**Note 1. What is being discharged.** The model electrode consists of equal spheres of radius $R_s$ that take up protons on discharge,

$$\mathrm{NiOOH + H^+ + e^- \to Ni(OH)_2},$$

one proton per electron. The premises are:

- the proton concentration $c$ obeys Fick's law with a constant diffusion coefficient $D_s$;
- $c$ starts uniform at $c_0$;
- each sphere keeps its radius and receives the same constant inward flux $j$ over its whole surface;
- discharge ends when the surface reaches $c_m$, the composition Ni(OH)$_2$.

The discharge current $I$ is counted positive.

**Note 2. The scaled problem.** Let the spheres have total volume $V$, hence total area $\frac{3}{R_s}V$. With $\Delta c=c_m-c_0$,

$$Q_0=FV\Delta c,\qquad I=\frac{3FVj}{R_s},\qquad \frac{jR_s}{D_s\Delta c}=\frac{\rho}{3},\qquad \rho=\frac{IR_s^2}{D_sQ_0}.$$

The number $\rho$ is the scaled rate. Put $x=r/R_s$, $\tau=D_st/R_s^2$ and $u=(c-c_0)D_s/(jR_s)$. Then

$$u_\tau=\frac1{x^2}\left(x^2u_x\right)_x,\qquad u_x(1,\tau)=1,\qquad u(x,0)=0,$$

with $u$ finite at the centre. Write $g(\tau)=u(1,\tau)$. The end of discharge and the delivered charge $Q=It$ follow from

$$\rho\,g(\tau)=3,\qquad \frac{Q}{Q_0}=\rho\tau .$$

**Note 3. What "local Peukert exponent" means.** Locally $I^kt$ is constant if $k=-d\ln t/d\ln I$. Differentiating $\ln\rho+\ln g(\tau)=\ln 3$ gives

$$k=\frac{g}{\tau g'} .$$

Both limits of $k$ therefore need $g'$ as well as $g$.

## First derivation: eigenmodes

**Note 4. The steady shape and its constant.** The function $3\tau+x^2/2-3/10$ satisfies the diffusion equation and the flux condition. The constant makes its volume average $3\tau$, as proton balance demands. What remains is a sum of modes $\sin(\lambda x)/x$ with zero slope at $x=1$, so $\tan\lambda_n=\lambda_n$ with $\lambda_n>0$:

$$u=3\tau+\frac{x^2}{2}-\frac3{10}+\sum_{n\ge1}a_n\frac{\sin\lambda_nx}{x}e^{-\lambda_n^2\tau}.$$

The modes are orthogonal with weight $x^2$, to each other and to a constant. From $u(x,0)=0$,

$$a_n=-\frac{\tfrac12\int_0^1x^3\sin\lambda_nx\,dx}{\int_0^1\sin^2\lambda_nx\,dx}
=-\frac{\sin\lambda_n/\lambda_n^2}{\tfrac12\sin^2\lambda_n}=-\frac{2}{\lambda_n^2\sin\lambda_n},$$

where $\sin\lambda_n=\lambda_n\cos\lambda_n$ was used in both integrals. At the surface,

$$g=3\tau+\frac15-2\sum_n\frac{e^{-\lambda_n^2\tau}}{\lambda_n^2}.$$

**Note 5. Low rate.** As $\rho\to0$, the end time $\tau$ grows without bound and the exponentials vanish. Then $\rho(3\tau+1/5)=3$, or $\rho\tau=1-\rho/15$:

$$\boxed{Q=Q_0-\frac{IR_s^2}{15D_s}}$$

The omitted sum enters $Q/Q_0$ with a positive sign, so the solved charge lies above this line. Since $g'\to3$, $k\to1$. Differentiating the boxed law itself gives $k=1/(1-\rho/15)$.

**Note 6. High rate: why the sum becomes a square root.** Since $g(0)=0$, the series can be written

$$g=3\tau+2\tau\sum_nf(\lambda_n\sqrt\tau),\qquad f(y)=\frac{1-e^{-y^2}}{y^2}.$$

Each interval $(n\pi,(n+1)\pi)$ with $n\ge1$ holds one $\lambda_n$, and $f$ decreases. Hence

$$\int_{2\pi\sqrt\tau}^\infty f\,dy\;\le\;\pi\sqrt\tau\sum_nf(\lambda_n\sqrt\tau)\;\le\;\int_0^\infty f\,dy=\sqrt\pi .$$

As $\tau\to0$ both bounds meet, and $g\to2\sqrt{\tau/\pi}$ to leading order. The end condition gives $\tau=9\pi/(4\rho^2)$, so

$$\boxed{I^2t=\frac{9\pi}{4}\frac{D_sQ_0^2}{R_s^2},\qquad \frac{Q}{Q_0}=\frac{9\pi}{4}\frac{D_s}{R_s^2}\frac{Q_0}{I}}$$

The same bounds with $e^{-y^2}$ in place of $f$ give $g'=3+2\sum_n e^{-\lambda_n^2\tau}\to1/\sqrt{\pi\tau}$ to leading order. Thus $k\to2$.

**Note 7. Why $k$ stays above 1.** For $\tau>0$, $g''=-2\sum_n\lambda_n^2e^{-\lambda_n^2\tau}<0$. A concave function with $g(0)=0$ has $g>\tau g'$, hence $k>1$ at every finite positive rate.

## Second derivation: Laplace transform

**Note 8. One function holds both limits.** Start again from the scaled problem in Note 2. Let $U(x,p)=\int_0^\infty e^{-p\tau}u\,d\tau$ and $q=\sqrt p$ with $\mathrm{Re}\,q>0$. Then $(xU)''=p\,xU$, and finiteness at the centre leaves $U=A\sinh(qx)/x$. The transformed flux condition $U_x(1,p)=1/p$ fixes $A$, so the surface value is

$$G(p)=\frac{1}{p\,(q\coth q-1)} .$$

**Note 9. Low rate from the pole at $p=0$.** Since $q\coth q-1=p/3-p^2/45+\dots$,

$$G=\frac3{p^2}+\frac1{5p}+\dots$$

Any other pole has $q\coth q=1$. Then $\varphi=\sinh(qx)/x$ has zero slope at $x=1$, and integration by parts gives

$$p\int_0^1x^2|\varphi|^2dx=-\int_0^1x^2|\varphi'|^2dx,$$

so $p$ is real and negative. Shift the inversion contour to the left of $p=0$, but to the right of the nearest negative pole, with its ends bent leftwards. The double pole contributes $3\tau+1/5$, and the remaining integral decays exponentially, as does its derivative. So $g\to3\tau+1/5$ and $g'\to3$. Inserting the first in $\rho g=3$ gives $Q/Q_0=1-\rho/15$, the first boxed law, and $g/(\tau g')\to1$.

**Note 10. High rate from large $p$.** Write $\coth q=1+2/(e^{2q}-1)$ and drop the second term:

$$G\to\frac1{p(q-1)},\qquad g\to e^\tau\left(1+\mathrm{erf}\sqrt\tau\right)-1=2\sqrt{\frac\tau\pi}+\tau+\dots$$

The dropped part of $G$ is bounded by a constant times $e^{-2\,\mathrm{Re}\,q}/|p|^{3/2}$. On the line $\mathrm{Re}\,p=1/\tau^2$ one has $\mathrm{Re}\,q\ge1/\tau$, so its contribution to $g$ is at most a constant times $e^{1/\tau-2/\tau}=e^{-1/\tau}$. For $g'$ the same estimate holds with a power of $1/\tau$ in front. The leading term gives the second boxed law, and $g'\to1/\sqrt{\pi\tau}$ gives $k\to2$. Keeping the term $\tau$ gives the first effect of curvature:

$$\frac{Q}{Q_0}=\frac{9\pi}{4\rho}\left(1-\frac{3\pi}{2\rho}+\dots\right).$$

## Numbers for a model electrode

**Note 11. From one limit to the other.** Assumed parameters are $R_s=$ 3 µm, $D_s=$ 10⁻¹¹ cm²/s and $Q_0=$ 3600 A s. Then $R_s^2/D_s=$ 9000 s. The low-rate loss is 600 A s per ampere, and the high-rate constant is $I^2t=$ 1.02 × 10⁴ A² s.

The table solves $\rho g=3$. Its first two rows use six modes of the series, the others the error-function form of Note 10. At $\tau=$ 0.05 these two forms give $g=$ 0.312165 and 0.312165.

| $I$ (A) | $\rho$ | $Q/Q_0$, solved | $1-\rho/15$ | $9\pi/(4\rho)$ | $k$ |
|---|---|---|---|---|---|
| 0.2 | 0.500 | 0.967 | 0.967 | – | 1.03 |
| 1 | 2.50 | 0.833 | 0.833 | – | 1.20 |
| 4 | 10.0 | 0.469 | 0.333 | 0.707 | 1.64 |
| 20 | 50.0 | 0.129 | – | 0.141 | 1.91 |
| 100 | 250 | 0.0277 | – | 0.0283 | 1.98 |

Down the table $k$ rises from near its low-rate limit 1 towards its high-rate limit 2. At 4 A the solved charge lies between the two limiting laws.

The local exponent $k$ climbs most steeply at a few amperes on a logarithmic current axis, and flattens towards 1 on the low-current side and 2 on the high-current side. The curve shows $k$ at the end of discharge against $I$, with $R_s=$ 3 µm, $D_s=$ 10⁻¹¹ cm²/s and $Q_0=$ 3600 A s held fixed; the horizontal lines mark the two limits.

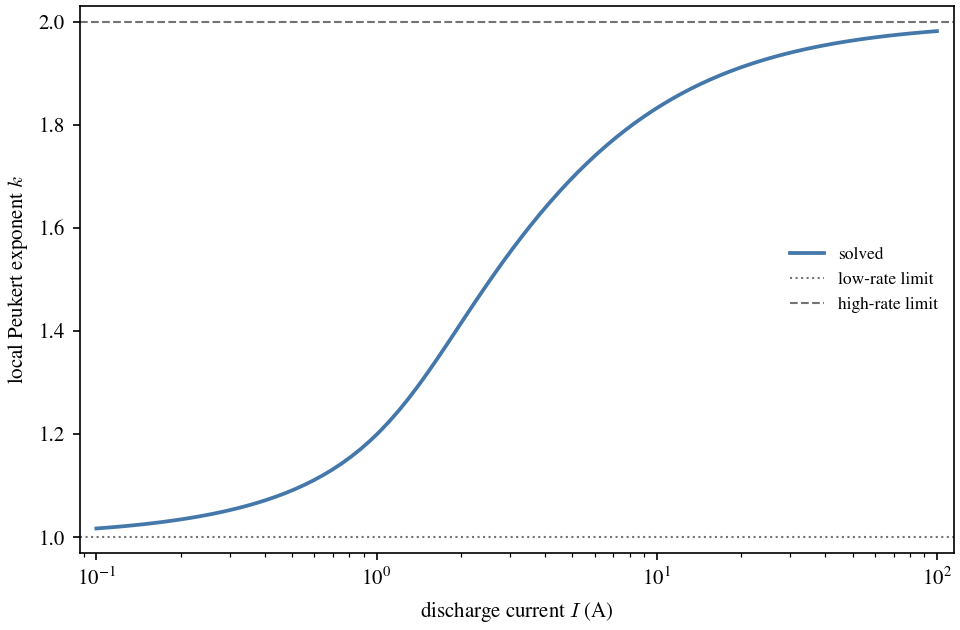

## What each route assumes

**Note 12. Shared premises.** Both routes use the premises of Note 1: constant $D_s$, a uniform start, equal spheres of fixed radius, constant and even flux, and a cut-off set by surface composition. The low-rate law is the limit $\rho\to0$, the high-rate law the limit $\rho\to\infty$.

**Note 13. The eigenmode route** also assumes that the modes, together with the constant, form a complete set, and that the series may be differentiated term by term for $\tau>0$. Its high-rate limit needs the location of the roots $\lambda_n$, one per interval.

**Note 14. The transform route** also assumes that $u$ has a Laplace transform and that the inversion theorem and Cauchy's theorem apply. It needs the sign of the nonzero poles, but neither their values nor a sum over them.